**Question**

Two small copper loop antennas sit on a common axis, 1 m apart. The signal in one is set by a commutator of the fields at the two places, and the photon propagator does not vanish at spacelike separation. If I switch on a current in the first loop at $t=0$, does the second pick up a voltage before light can get there? And what are the commutators of $\mathbf E$ and $\mathbf B$ at unequal times?

**Answer**

The second loop picks up nothing until the light travel time of 3.34 ns has passed. Below is a wrong calculation that says otherwise, followed by its repair.

### Conventions and model

Use SI units, with $\tau=ct$, $x=(\mathbf r,\tau)$, $r=|\mathbf r|$ and $K=\hbar\mu_0c$. The free field in Coulomb gauge has $\mathbf E=-c\,\partial_\tau\mathbf A$, $\mathbf B=\nabla\times\mathbf A$ and

$$\mathbf A=\sqrt K\sum_\lambda\int\frac{d^3k}{(2\pi)^3\sqrt{2k}}\,\mathbf e_\lambda\left(a_{\mathbf k\lambda}e^{i\mathbf k\cdot\mathbf r-ik\tau}+\text{h.c.}\right),$$

where the $\mathbf e_\lambda$ are two real orthonormal transverse vectors and $[a_{\mathbf k\lambda},a^\dagger_{\mathbf k'\lambda'}]=(2\pi)^3\delta_{\lambda\lambda'}\delta^3(\mathbf k-\mathbf k')$. For both $\mathbf B$ and $\mathbf E/c$ the polarisation sum is $k^2\delta_{ij}-k_ik_j$, so the vacuum correlations are

$$\langle B_i(x)B_j(0)\rangle=\frac{\langle E_i(x)E_j(0)\rangle}{c^2}=K(\partial_i\partial_j-\delta_{ij}\nabla^2)W.\tag{1}$$

With a convergence factor $e^{-\eta k}$, and $\eta\to0^+$ at the end,

$$W=\int\frac{d^3k\;e^{i\mathbf k\cdot\mathbf r-ik\tau-\eta k}}{(2\pi)^3\,2k}=\frac{1}{4\pi^2r}\int_0^\infty\sin(kr)\,e^{-k(\eta+i\tau)}dk=\frac{1}{4\pi^2[r^2-(\tau-i\eta)^2]}.\tag{2}$$

Each plane wave obeys $\nabla^2=\partial_\tau^2$, so $W$ does too. On the $z$ axis, the $zz$ operator in (1) acts on a function of $r$ as $-\partial_x^2-\partial_y^2=-(2/r)\,\partial_r$.

Model the loops as point dipoles on that axis in vacuum, each of area $S$, with an assumed radius of 1 cm. The transmitter, at the origin, carries a prescribed current that steps from zero to an assumed $I_0$ = 1 A, so its moment $m(t)$ steps to $m_0=I_0S$. The receiver is an open circuit with voltage $V=-S\,\partial_t\langle B_z\rangle$. No property of copper enters this model. The magnetostatic field at the receiver is $B_0=\mu_0m_0/(2\pi r^3)$, or 6.28 × 10⁻¹¹ T.

For the coupling $-m(t)B_z$ at the origin, Kubo's response formula gives the change in the field:

$$\delta B(t)=\frac{i}{\hbar c}\int_0^\infty C(r,s)\,m(t-s/c)\,ds,\qquad C(r,\tau)=[B_z(x),B_z(0)].\tag{3}$$

The fields are linear in $a$ and $a^\dagger$, so $C$ is a number. All nested commutators therefore vanish, and (3) has no corrections of higher order in $m$.

### The wrong attempt

**The argument and result of this section are wrong.**

"The Feynman propagator carries a photon from one loop to the other. It is

$$G_F=\theta(\tau)W(r,\tau)+\theta(-\tau)W(r,-\tau)=\frac{1}{4\pi^2(r^2-\tau^2+i0)},$$

with $\theta$ the unit step. Take it as the commutator function, so that off the light cone

$$C\overset{\text{wrong}}{=}-\frac{2K}{r}\,\partial_rG_F=\frac{K}{\pi^2(r^2-\tau^2)^2}.\tag{4}$$

Insert this in (3) and put $u=ct/r$. For $0<u<1$,

$$\delta B\overset{\text{wrong}}{=}\frac{i\mu_0m_0}{\pi^2}\int_0^{ct}\frac{ds}{(r^2-s^2)^2}=iB_0f(u),\tag{5}$$

$$f(u)=\frac1\pi\left[\frac{u}{1-u^2}+\frac12\ln\left|\frac{1+u}{1-u}\right|\right].$$

Since $f'(u)=2/[\pi(1-u^2)^2]$, the voltage has the magnitude

$$|V|\overset{\text{wrong}}{=}\frac{2cSB_0}{\pi r\,(1-u^2)^2}.\tag{6}$$

The receiver thus shows 3.77 × 10⁻⁶ V immediately after the switch is closed."

### The symptom

A commutator of Hermitian operators is anti-Hermitian, so if it is a number, it is imaginary or zero. Expression (4) is real and positive. As a result, (5) gives the Hermitian operator $B_z$ an **imaginary mean value**, which taking the magnitude in (6) conceals.

Moreover, $\hbar$ has cancelled from (5), so the early signal cannot be a quantum correction. The mean field obeys the linear Maxwell equations with the prescribed current, and their retarded solution vanishes for $ct<r$.

### The faulty line

The fault is (4). Reversing the order of two Hermitian operators conjugates their correlation, which replaces $W(r,\tau)$ by $W^*=W(r,-\tau)$. The commutator needs the *difference* of the two orders, the Hadamard function $G_H$ is their *sum*, and the Feynman function selects one according to the sign of $\tau$:

$$-iD\equiv W-W^*,\qquad G_H=W+W^*,\qquad G_F=\tfrac12G_H-\tfrac i2\,\mathrm{sgn}(\tau)\,D.\tag{7}$$

Off the cone, (2) becomes real as $\eta\to0^+$. There $D=0$, whereas $G_H=2G_F=1/[2\pi^2(r^2-\tau^2)]$. Line (4) has kept the part that cancels in the commutator.

### The mended derivation

Split (2) into partial fractions:

$$W=\frac{1}{8\pi^2r}\left[\frac{1}{r-\tau+i\eta}+\frac{1}{r+\tau-i\eta}\right].$$

The definition of $D$ in (7) then gives

$$D=\frac{1}{4\pi^2r}\left[\frac{\eta}{(r-\tau)^2+\eta^2}-\frac{\eta}{(r+\tau)^2+\eta^2}\right]\;\longrightarrow\;\frac{\delta(r-\tau)-\delta(r+\tau)}{4\pi r},$$

because each Lorentzian has area $\pi$. Subtract from (1) its complex conjugate and use $\nabla^2D=\partial_\tau^2D$:

$$\boxed{[B_i(x),B_j(0)]=\frac{[E_i(x),E_j(0)]}{c^2}=iK\,(\delta_{ij}\partial_\tau^2-\partial_i\partial_j)\,D.}\tag{8}$$

For the mixed product the polarisation sum is $\sum_\lambda e_{\lambda i}(\mathbf k\times\mathbf e_\lambda)_j=\epsilon_{ijl}k_l$, summed over $l$. Hence $\langle E_i(x)B_j(0)\rangle=cK\epsilon_{ijl}\partial_l\partial_\tau W$, and with $cK=\hbar/\varepsilon_0$,

$$\boxed{[E_i(x),B_j(0)]=-\frac{i\hbar}{\varepsilon_0}\,\epsilon_{ijl}\,\partial_l\partial_\tau D.}\tag{9}$$

Differentiation does not enlarge the support of a distribution. All these commutators therefore vanish both outside and inside the light cone $r=|\tau|$. Being numbers, they are the same in every state of the field.

For equal times, use the Fourier form that follows from (2) and (7):

$$D=\int\frac{d^3k}{(2\pi)^3}\,e^{i\mathbf k\cdot\mathbf r}\,\frac{\sin k\tau}{k}.$$

At $\tau=0$ it gives $D=\partial_\tau^2D=0$ and $\partial_\tau D=\delta^3(\mathbf r)$. Thus (8) vanishes, and (9) becomes

$$[E_i(\mathbf r,t),B_j(\mathbf r',t)]=-\frac{i\hbar}{\varepsilon_0}\,\epsilon_{ijl}\,\partial_l\,\delta^3(\mathbf r-\mathbf r'),$$

with the derivative acting on $\mathbf r$.

For the loops, (8) replaces (4) by $C=(2iK/r)\,\partial_rD$. The term $\delta(r+s)$ does not contribute to (3), where $s\ge0$, so

$$\delta B=-\frac{2\mu_0}{r}\,\partial_r\frac{m(t-r/c)}{4\pi r}=\frac{\mu_0}{2\pi}\left[\frac{m(t-r/c)}{r^3}+\frac{\dot m(t-r/c)}{c\,r^2}\right].\tag{10}$$

This is real and retarded. For the step in current it equals $B_0[\theta(u-1)+\delta(u-1)]$: nothing at first, a pulse at $t=r/c$, and then the static field.

### The size of the error

To continue the wrong result past the cone, keep the $i\eta$ of (2), which turns $u$ into $u-i0$. The logarithm of $(1+u)/(1-u)$ then acquires $-i\pi$ for $u>1$, so for $u\ne1$

$$\delta B_{\text{wrong}}=B_0\left[\tfrac12\theta(u-1)+if(u)\right].$$

The real part is half the correct field, as the factor $\tfrac12$ in (7) requires. The table gives the values for the model loops. The correct voltage is zero in every row.

| $u$ | $t$ (ns) | Correct $\delta B/B_0$ | Wrong $\mathrm{Re}\,\delta B/B_0$ | Wrong $\mathrm{Im}\,\delta B/B_0$ | Wrong voltage magnitude (V) |
|---|---|---|---|---|---|
| 1/4 | 0.834 | 0 | 0 | 0.166 | 4.29 × 10⁻⁶ |
| 1/2 | 1.67 | 0 | 0 | 0.387 | 6.70 × 10⁻⁶ |
| 3/4 | 2.50 | 0 | 0 | 0.855 | 1.97 × 10⁻⁵ |
| 2 | 6.67 | 1 | 1/2 | −0.0374 | 4.19 × 10⁻⁷ |
| 4 | 13.3 | 1 | 1/2 | −0.00358 | 1.67 × 10⁻⁸ |

Halfway through the light travel time, the false field has a magnitude of 2.43 × 10⁻¹¹ T, or 38.7 % of the final field. Since $f\to0$ as $u\to\infty$, the wrong field settles at $B_0/2$ and misses magnetostatics by a factor of 2. Using $G_H$ in (4) instead gives $2iB_0f(u)$, which doubles the false early signal and leaves no static field.

The plot below compares the correct and wrong fields for loops 1 m apart, with the pulse at $t=r/c$ omitted and the divergent $f(u)$ cut off at $\pm2$. The correct field is zero until 3.34 ns and equals $B_0$ afterwards. The wrong field has an imaginary part that grows from the moment of switching, changes sign across the light cone and dies away, while its real part reaches only $B_0/2$.

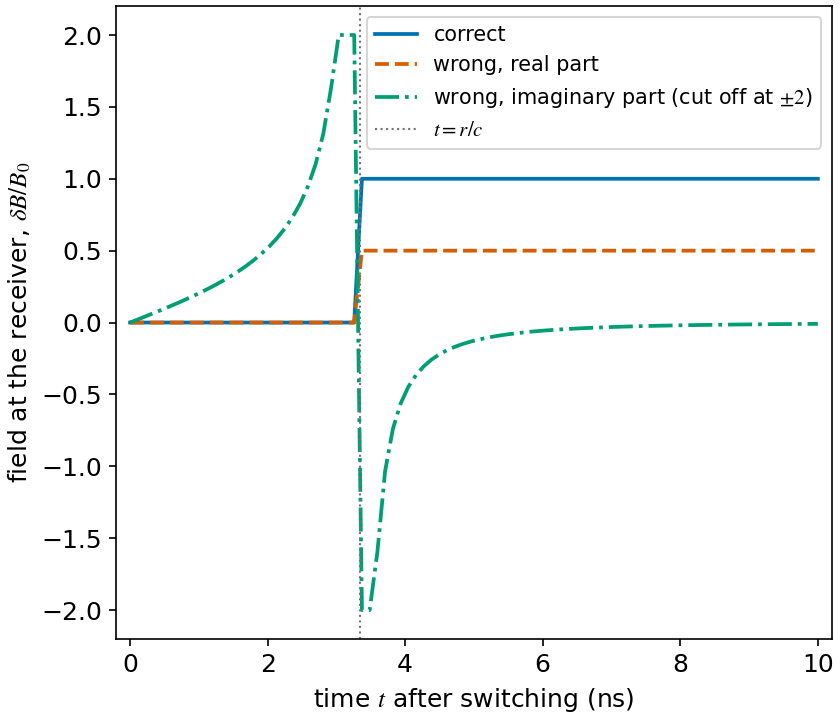

By (7), the quantity computed in (4) is the symmetrised vacuum correlation $\tfrac12\langle B_z(x)B_z(0)+B_z(0)B_z(x)\rangle$ off the cone. At equal times it is $K/(\pi^2r^4)$, or 4.03 × 10⁻³³ T² for the two loops. The current shifts the field operator by the number (10), which leaves the fluctuations about the mean unchanged. This correlation therefore carries no information about whether the switch was closed.